Two identical guest atoms sit in small empty cavities in a host, and their attraction $U$ is compared with its vacuum value $U_\mathrm{vac}$ at the same distance. In this zero-temperature model, guests and host each have a single resonance, and the host's static permittivity is fixed at 3. Pairs A and B differ in the resonance frequency of their guests. Each thick curve joins the conditions that reduce that pair's attraction to 0.415 of its vacuum value.

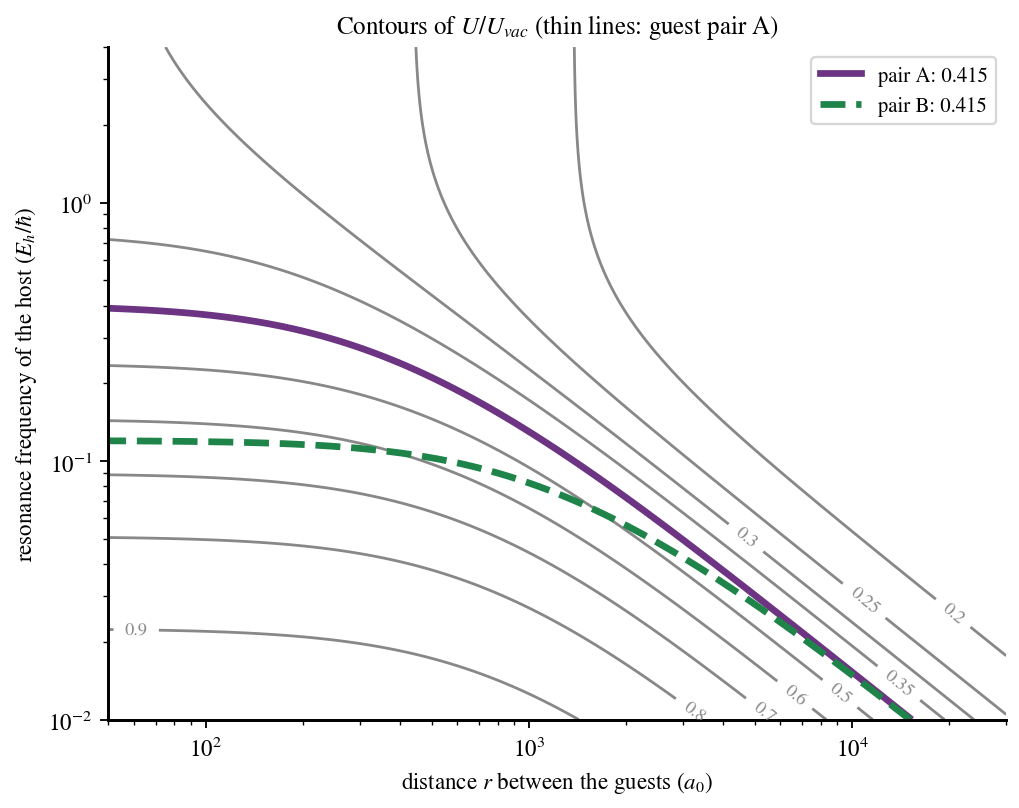

**Roughly what is the guests' resonance frequency in pair B, divided by that in pair A?**

A. 0.1  
B. 0.3  
C. 1  
D. 3

**Answer: B.** Look at the left edge, where both thick curves are nearly flat. There the travel time of light hardly matters, so $U/U_\mathrm{vac}$ depends only on the host's frequency divided by the guests' frequency. Both curves mark the same energy ratio, so they must also share this frequency ratio. The heights of the two plateaus therefore stand in the same proportion as the guest frequencies.

The bends provide a second check. Follow each curve until it has dropped to half its plateau height: the green one gets there at a distance about three times larger. Slower guests need a longer light path before the delay matters.

**Why the others fail**

- **A** would put the green plateau near 0.04 $E_h/\hbar$. The plateau height is proportional to the guest frequency, not to its square.
- **C** would make the curves coincide everywhere. They do merge at the lower right, but there the delay leaves only frequencies up to about $c/r$, with $c$ the speed of light. These lie well below both guest resonances, so both pairs respond as they would to a static field, and the difference between them drops out.
- **D** inverts the ratio: the green plateau would lie above the purple one, and its bend would come at a shorter distance.